Spin initialisation from a reservoir: how the thermal error responds to field, temperature, gate voltage, tunnel rates and waiting time

A silicon MOS quantum dot sits at 1 T next to an electron reservoir at temperature Te = 1 K. The dot is emptied and then allowed to load one electron. The wanted spin state is the lower Zeeman level, and the error is the probability of finding the upper one.

Question. One condition is changed at a time: the field, the temperature, the dot level, the ratio of the tunnel rates, or the waiting time. In which direction does the error move, and by how much?

1. Model and starting point

The model has these premises:
• The dot offers one orbital and valley state with two spin levels. Charging energy excludes a second electron.
• The reservoir is in thermal equilibrium, with one Fermi level for both spins.
• The bare tunnel rate Γ is independent of energy and, unless stated otherwise, equal for both spins.
• Spin changes only through exchange of electrons with the reservoir.

The g-factor is assumed to be g = 2. The Zeeman splitting is Ez = gμB·B = 0.116 meV, and the ratio that controls the problem is

x = Ez/(kTe) = 1.34.

Energies are measured from the Fermi level. The lower level L lies at ε − Ez/2 and the upper level U at ε + Ez/2, where ε is the midpoint of the pair. At the starting point ε = 0, so the Fermi level is midway between the levels.

An electron can enter a level if the reservoir has an occupied state at that energy. The loading rates are therefore Γf(L) and Γf(U), with f(E) = 1/(1 + exp(E/kTe)). An electron leaves if the reservoir state is empty, so the leaving rates are Γ[1 − f(L)] and Γ[1 − f(U)].

First electron loaded. The two loading processes compete, and each wins in proportion to its rate:

p₁ = f(U)/[f(U) + f(L)].

At ε = 0 the two Fermi factors add up to 1, because f(−E) = 1 − f(E). Hence

p₁ = 1/(1 + exp(x/2)) = 0.338.

Full exchange equilibrium. The two levels are connected only through the empty dot, so in the steady state the flow into each level equals the flow out of it. The population of a level divided by that of the empty dot is f/(1 − f) = exp(−E/kTe). The ratio of U to L is then exp(−x), and the error among occupied dots is

p∞ = 1/(1 + exp(x)) = 0.207.

Odds make the predictions easy. The odds of an error are p/(1 − p). They equal exp(−x/2) for the first electron and exp(−x) in equilibrium. The equilibrium odds are the square of the first-electron odds.

2. Change A: the field is raised from 1 T to 2 T

Reasoning. The splitting doubles at fixed thermal energy, so x doubles. Both errors fall. Doubling x squares the odds, so the first-electron odds become exp(−x) with the old x. The new first-electron error must equal the old equilibrium error.

Calculation.
First electron: 0.338 → 0.207
Equilibrium: 0.207 → 0.0638

Doubling the field thus gives the first electron the same error that full exchange gives at the original field.

3. Change B: the reservoir is warmed

Reasoning. Field and temperature enter only through B/Te in this model with ε = 0. Warming from 1 K to 2 K halves x, so both errors rise. The odds are replaced by their square roots, and the new equilibrium error must equal the old first-electron error.

Calculation.
First electron: 0.338 → 0.417
Equilibrium: 0.207 → 0.338

For a small temperature change δT, differentiation gives

δp₁ ≈ (x/2)·p₁(1 − p₁)·δT/Te
δp∞ ≈ x·p∞(1 − p∞)·δT/Te

Warming to 1.1 K gives linear estimates of 0.0150 for the first electron and 0.0220 for equilibrium. Direct evaluation gives increases of 0.0138 and 0.0208. At this operating point the equilibrium error is the more sensitive of the two in absolute terms.

4. Change C: the gate shifts the dot levels

The gate voltage is changed by 2 mV in either direction. The assumed lever arm is 0.1, meaning that this fraction of the gate voltage appears as a shift of the dot potential. The levels move by 0.200 meV. A more negative gate raises the electron levels and a more positive gate lowers them. The reservoir Fermi level and Γ are held fixed.

Reasoning. If both levels are far below the Fermi level, the reservoir has electrons ready for both, and the first electron chooses its spin almost at random. If both levels are far above it, loading relies on the exponential tail of the Fermi function, which favours the lower level by the full factor exp(x). Raising the levels therefore reduces the first-electron error, at the price of slower loading. The equilibrium error stays put, since ε shifts both levels equally and cancels from their population ratio.

Calculation. With y = ε/kTe, the first-electron odds are

f(U)/f(L) = [1 + exp(y − x/2)]/[1 + exp(y + x/2)].

This ratio decreases steadily as y rises. It runs from 1 for deep levels to exp(−x) for high levels, so p₁ runs from 1/2 to p∞. The total loading rate is Γ[f(L) + f(U)], which equals Γ at ε = 0. The fraction of dots occupied in equilibrium is W/(1 + W), with W = 2·exp(−y)·cosh(x/2).

Levels | first-electron error | loading rate/Γ | occupied in equilibrium
raised | 0.229 | 0.209 | 0.195
midway | 0.338 | 1 | 0.712
lowered | 0.468 | 1.79 | 0.962

The equilibrium error is 0.207 in all three rows. Lowering the levels fills more dots, but it makes the first spin less certain.

How far can the gate move the first-electron error? The plot shows this error against the midpoint ε, measured from the Fermi level, for equal tunnel rates at 1 T and 1 K. It falls from nearly 1/2 for deep levels towards the equilibrium error p∞ for high levels, and it stays between these two limits throughout.

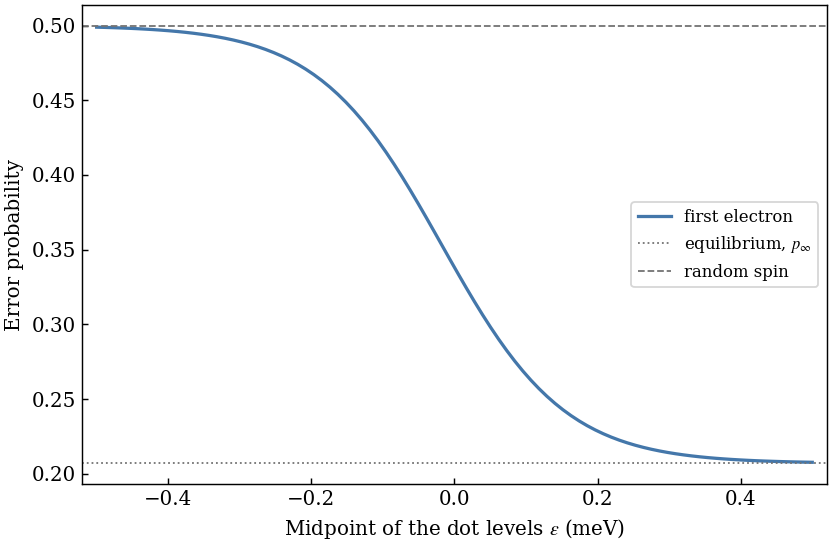

5. Change D: the tunnel rates become unequal

Let r be the bare tunnel rate of the upper level divided by that of the lower one. The levels return to ε = 0, and r is changed from 1 to an assumed value of 2.

Reasoning. A faster upper level wins the race to load more often, so the first-electron error rises. In equilibrium nothing changes: r multiplies both the flow into the upper level and the flow out of it, and it cancels from their balance.

Calculation. The first-electron odds are multiplied by r:

p₁ = r/(r + exp(x/2)).

The error moves from 0.338 to 0.505. The first electron is now more likely to be wrong than right. The crossing point is r = exp(x/2) = 1.96, where the rate advantage of the upper level cancels its thermal disadvantage.

If the ratio is inverted, so that the lower level is the faster one by the same factor, the first-electron error drops to 0.203. This is below the equilibrium value of 0.207. Full exchange would then raise the error, because it erases the help given by the unequal rates.

6. Change E: the dot is left coupled for longer

The rates are equal again and ε = 0. The assumed tunnel rate is Γ = 1000 per second. The dot starts empty, and the error is now counted among the dots that are occupied at time t.

Reasoning. Write q for the first-electron error p₁. Every loading event chooses U with probability q and L with probability 1 − q. An electron in U leaves at rate Γ(1 − q), while one in L leaves at the smaller rate Γq. Survival therefore favours the correct spin. For every t > 0 the error among occupied dots is below q, and at long times it reaches p∞.

Calculation. Let L(τ) and U(τ) be the populations at τ = Γt. The empty fraction is 1 − L − U, which gives

dL/dτ = (1 − q) − L − (1 − q)U
dU/dτ = q − U − qL

The steady populations are L∞ = exp(x/2)/Z and U∞ = exp(−x/2)/Z, with Z = 1 + 2cosh(x/2). Subtracting them leaves two coupled linear equations. With s = √[q(1 − q)], their solution for an initially empty dot is

L = L∞(1 − C) + (1 − q)·U∞·S
U = U∞(1 − C) + q·L∞·S

where C = exp(−τ)·cosh(sτ) and S = exp(−τ)·sinh(sτ)/s. The error is U/(L + U).

Time | error among occupied dots | occupied fraction
t → 0 | 0.338 | 0
1 ms | 0.301 | 0.530
5 ms | 0.221 | 0.708
t → ∞ | 0.207 | 0.712

The slower of the two decay rates is Γ(1 − s) = 527 per second. It sets the final approach to equilibrium. Waiting replaces exp(−x/2) by exp(−x) in the odds, and it cannot take the error below p∞ from this starting point. The solution gives U·L∞ − L·U∞ = S·[q·L∞² − (1 − q)·U∞²]. With L∞/U∞ = exp(x) and q/(1 − q) = exp(−x/2) this is positive for every t > 0, so U/L stays above exp(−x).

7. Summary of the responses

Change | first-electron error | equilibrium error
Higher field | falls | falls
Warmer reservoir | rises | rises
Levels raised by the gate | falls towards p∞ | unchanged
Levels lowered by the gate | rises towards 1/2 | unchanged
Upper level tunnels faster | rises | unchanged
Lower level tunnels faster | falls | unchanged

The pattern follows from what each quantity compares. The first-electron error compares two loading rates, so it depends on the Fermi level position and on the tunnel barriers. The equilibrium error compares two populations linked by balanced exchange, so it depends on Ez/(kTe) alone.